Bipolar onset in a 4H-SiC MOSFET conducting from source to drain

Lecturer: Here is the problem. A model 4H-SiC power MOSFET rated at 6500 V conducts in the third quadrant at 175 °C, with its gate on. The source is positive relative to the drain. We count the source-to-drain voltage V_SD and the current density J from source to drain as positive. The p-body is tied to the source metal. Find:

(a) the body-junction voltage V_pn at which injection starts;
(b) the current density and terminal voltage at that onset;
(c) whether the junction has reached onset at an operating current density of 30 A/cm²;
(d) the largest channel-plus-JFET resistance that keeps a surge of 400 A/cm² from passing the onset.

Data:
Band gap of 4H-SiC: E_g = 3.26 eV (compiled value, Deguchi 2016, temperature not stated; the model assumes it at 175 °C).
Effective densities of states at 175 °C, assumed: N_C = 3 × 10¹⁹ cm⁻³ and N_V = 5 × 10¹⁹ cm⁻³.
Drift doping, assumed and fully ionised: N_D = 10¹⁵ cm⁻³.
Electron mobility in the drift layer, assumed: μ = 400 cm²/(V s).
Rated voltage divided by drift thickness, assumed: E_av = 10⁶ V/cm.
Specific resistances at onset, assumed: channel r_ch = 0.006 Ω cm², JFET region r_J = 0.002 Ω cm².
Onset convention: the hole density at the drift-side edge of the junction is p = f N_D, with f = 0.01.

Student: The channel is a thin sheet and the drift layer is a thick slab. How can one J describe both?

Lecturer: By referring everything to the same active area A. If a current I passes a part with resistance R, its drop is I R = (I/A)(R A) = J r. So J = I/A and r = R A, with r in Ω cm². J is not the local current density in the channel.

Student: And which parts are in parallel with the junction?

Lecturer: Call the top of the drift layer X. Between source and X there are two paths: channel plus JFET region, with r_c = r_ch + r_J, and the body junction. Both paths then share the drift resistance r_d between X and drain. The model lumps X into one node and leaves out the contact, body and substrate resistances.

Student: A diode has no sharp threshold. Why should I accept a V_pn at all?

Lecturer: Because we define it by a hole density. Let V_j be the source potential minus the potential at X. The hole quasi-Fermi level F_p is fixed by the source through the body. The electron quasi-Fermi level F_n at the drift edge is fixed by X. Take both levels as flat across the depletion layer. Electron energy falls as electric potential rises, so F_n − F_p = q V_j, with q the elementary charge.

For nondegenerate carriers,

n = N_C exp[−(E_C − F_n)/(kT)],
p = N_V exp[−(F_p − E_V)/(kT)].

Multiply them:

n p = n_i² exp[q V_j/(kT)], where n_i² = N_C N_V exp[−E_g/(kT)].

Neutrality at the drift edge gives n = N_D + p. At onset p = f N_D, hence

f(1 + f) N_D² = n_i² exp[q V_pn/(kT)],

V_pn = (kT/q) ln[f(1 + f) N_D²/n_i²].

Student: Put in the numbers. I want to see the temperature enter.

Lecturer: T = (175 + 273.15) K = 448.15 K, so kT/q = 0.03862 V. The densities of states and the gap give n_i = 18.1 cm⁻³. The logarithm has no unit, and part (a) is

V_pn = 2.27 V.

Student: You chose f. Choose it ten times larger and you get another answer.

Lecturer: Yes, and we can calculate the change. Replacing f by 10f adds

ΔV = (kT/q) ln[10(1 + 10f)/(1 + f)] = 0.0922 V,

which is 4.1 percent of V_pn. The choice of f enters through a logarithm.

Student: Fine. Now part (b). Why not say that injection starts when V_SD reaches V_pn?

Lecturer: Because the junction lies between source and X, and the drain is on the far side of r_d. Below onset, the model lets the junction carry no current. All of J then passes through r_c, so

V_j = J r_c,
V_SD = J(r_c + r_d).

Set V_j = V_pn in the first line:

J_on = V_pn/r_c.

Insert this in the second:

V_on = (V_pn/r_c)(r_c + r_d) = V_pn(1 + r_d/r_c).

Student: With the channel held off I do expect V_pn at the terminals, since the junction is then the remaining path.

Lecturer: The formula agrees. Turning the channel off means r_c → ∞. Then J_on → 0 and V_on → V_pn. A conducting channel holds the junction bias down to the fraction r_c/(r_c + r_d) of V_SD.

Student: You still owe me r_d.

Lecturer: The thickness follows from the rating:

W = (rated voltage)/E_av = (6500 V)/(10⁶ V/cm) = 0.00650 cm.

Before injection, the ohmic drift layer has conductivity q μ N_D. Adding up slices dz from 0 to W gives

r_d = ∫ dz/(q μ N_D) = W/(q μ N_D).

The units are cm divided by C · cm²/(V s) · cm⁻³, which is V s cm²/C = Ω cm². The value is

r_d = 0.101 Ω cm².

On the other side,

r_c = 0.006 Ω cm² + 0.002 Ω cm² = 0.00800 Ω cm².

So part (b) is

J_on = (2.27 V)/(0.00800 Ω cm²) = 283 A/cm²,

V_on = (2.27 V)(1 + 12.7) = 31.0 V.

Student: That terminal voltage is more than ten times V_pn. Are you sure the ratio is not upside down?

Lecturer: Check it by adding drops. The junction and its parallel path take 2.27 V. The drift layer takes J_on r_d = 28.7 V. Their sum is 31.0 V, the same V_on. The larger part of the voltage is across the drift layer, where it does not bias the junction.

Student: I have a complaint about r_c. The channel is a transistor, so its resistance changes with its own voltage drop.

Lecturer: Then r_ch has to mean the drop divided by J at onset, which is how the data define it. Let us see what happens if you use the small-current value instead. Take a gradual channel with fixed threshold and constant mobility, and let U be the gate-to-source voltage minus the threshold voltage. At a point where the potential has fallen by v below the source, the gate overdrive is U + v. The current is therefore

J = κ ∫ (U + v) dv, from 0 to V_ch,
J = κ(U V_ch + V_ch²/2),

where κ collects the geometry, mobility and oxide capacitance. Hence

r_ch = V_ch/J = 1/[κ(U + V_ch/2)].

As the current goes to zero, the resistance tends to r₀ = 1/(κU). Comparing the two,

r₀ = r_ch[1 + V_ch/(2U)].

Student: So the resistance falls in this direction of conduction. By how much here?

Lecturer: Assume U = 15 V. At onset V_ch = J_on r_ch = 1.70 V, and r₀ = 0.00634 Ω cm². If you put r₀ in place of r_ch, you get an onset of 272 A/cm², below the 283 A/cm² that follows from the resistance at onset.

Student: One more objection to part (b). Holes carry current too, so the junction current cannot be zero when p = f N_D.

Lecturer: Give the junction a share s of the total current. The channel path then carries (1 − s)J, and the onset condition becomes (1 − s)J r_c = V_pn. With r_d held fixed,

J = V_pn/[(1 − s)r_c],
V_SD = V_pn{1 + r_d/[(1 − s)r_c]}.

For an assumed share s = 0.05, these are 298 A/cm² and 32.5 V. Setting s = 0 returns our formulas.

Student: Part (c), then. At J = 30 A/cm² I need the channel drop at that current. Solving the channel law with κ = 1/(r₀U) gives

V_ch = U[√(1 + 2J r₀/U) − 1] = 0.189 V.

Taking r_J and r_d as constant, I calculate

V_SD = V_ch + J(r_J + r_d) = 3.29 V.

That is above V_pn. Does the junction inject?

Lecturer: Look at the voltage that it receives:

V_j = V_ch + J r_J = 0.249 V.

This is below V_pn. Since p(N_D + p) rises with V_j, the hole density is below f N_D. The junction has not reached onset, although the terminal voltage exceeds V_pn.

This comparison of V_j and V_SD with V_pn is plotted for currents up to the onset, with U = 15 V, r₀ = 0.00634 Ω cm², r_J = 0.002 Ω cm² and r_d = 0.101 Ω cm² held fixed. The terminal voltage crosses V_pn below the operating current, whereas the junction voltage reaches it only at the right-hand end, where J = J_on = 283 A/cm².

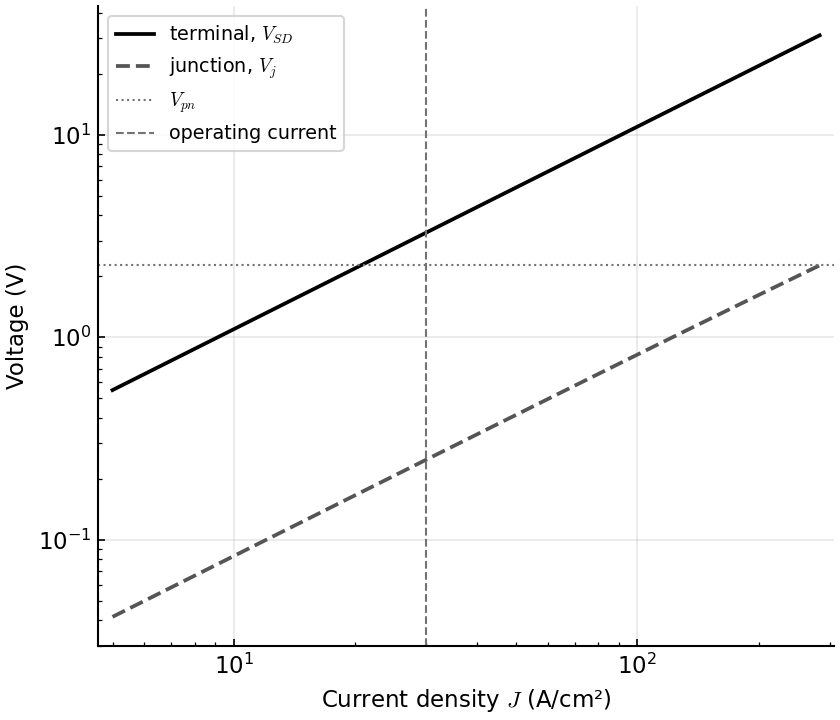

Student: And the surge in part (d) is above J_on, so this device would pass the onset. Could I fix that with a thicker drift layer?

Lecturer: At fixed doping, a thicker layer raises r_d and V_on. It leaves J_on = V_pn/r_c unchanged. For a prescribed current you must lower r_c. The condition J_s r_c ≤ V_pn gives

r_c ≤ V_pn/J_s = (2.27 V)/(400 A/cm²) = 0.00567 Ω cm².

With the JFET part kept at 0.002 Ω cm², the channel may contribute at most 0.00367 Ω cm² at that current.

Student: So I compare currents using r_c, and I need r_d when I want the terminal voltage.

Lecturer: Yes. For this model device, the answers are:

(a) V_pn = 2.27 V.
(b) J_on = V_pn/r_c = 283 A/cm² and V_on = V_pn(1 + r_d/r_c) = 31.0 V.
(c) At 30 A/cm² the junction is below onset, with V_j = 0.249 V.
(d) The surge requires r_c ≤ 0.00567 Ω cm².

They rest on the assumed parameters, the lumped node X, an ohmic drift layer and zero junction current below onset. Part (c) also rests on the gradual-channel law and a constant r_J.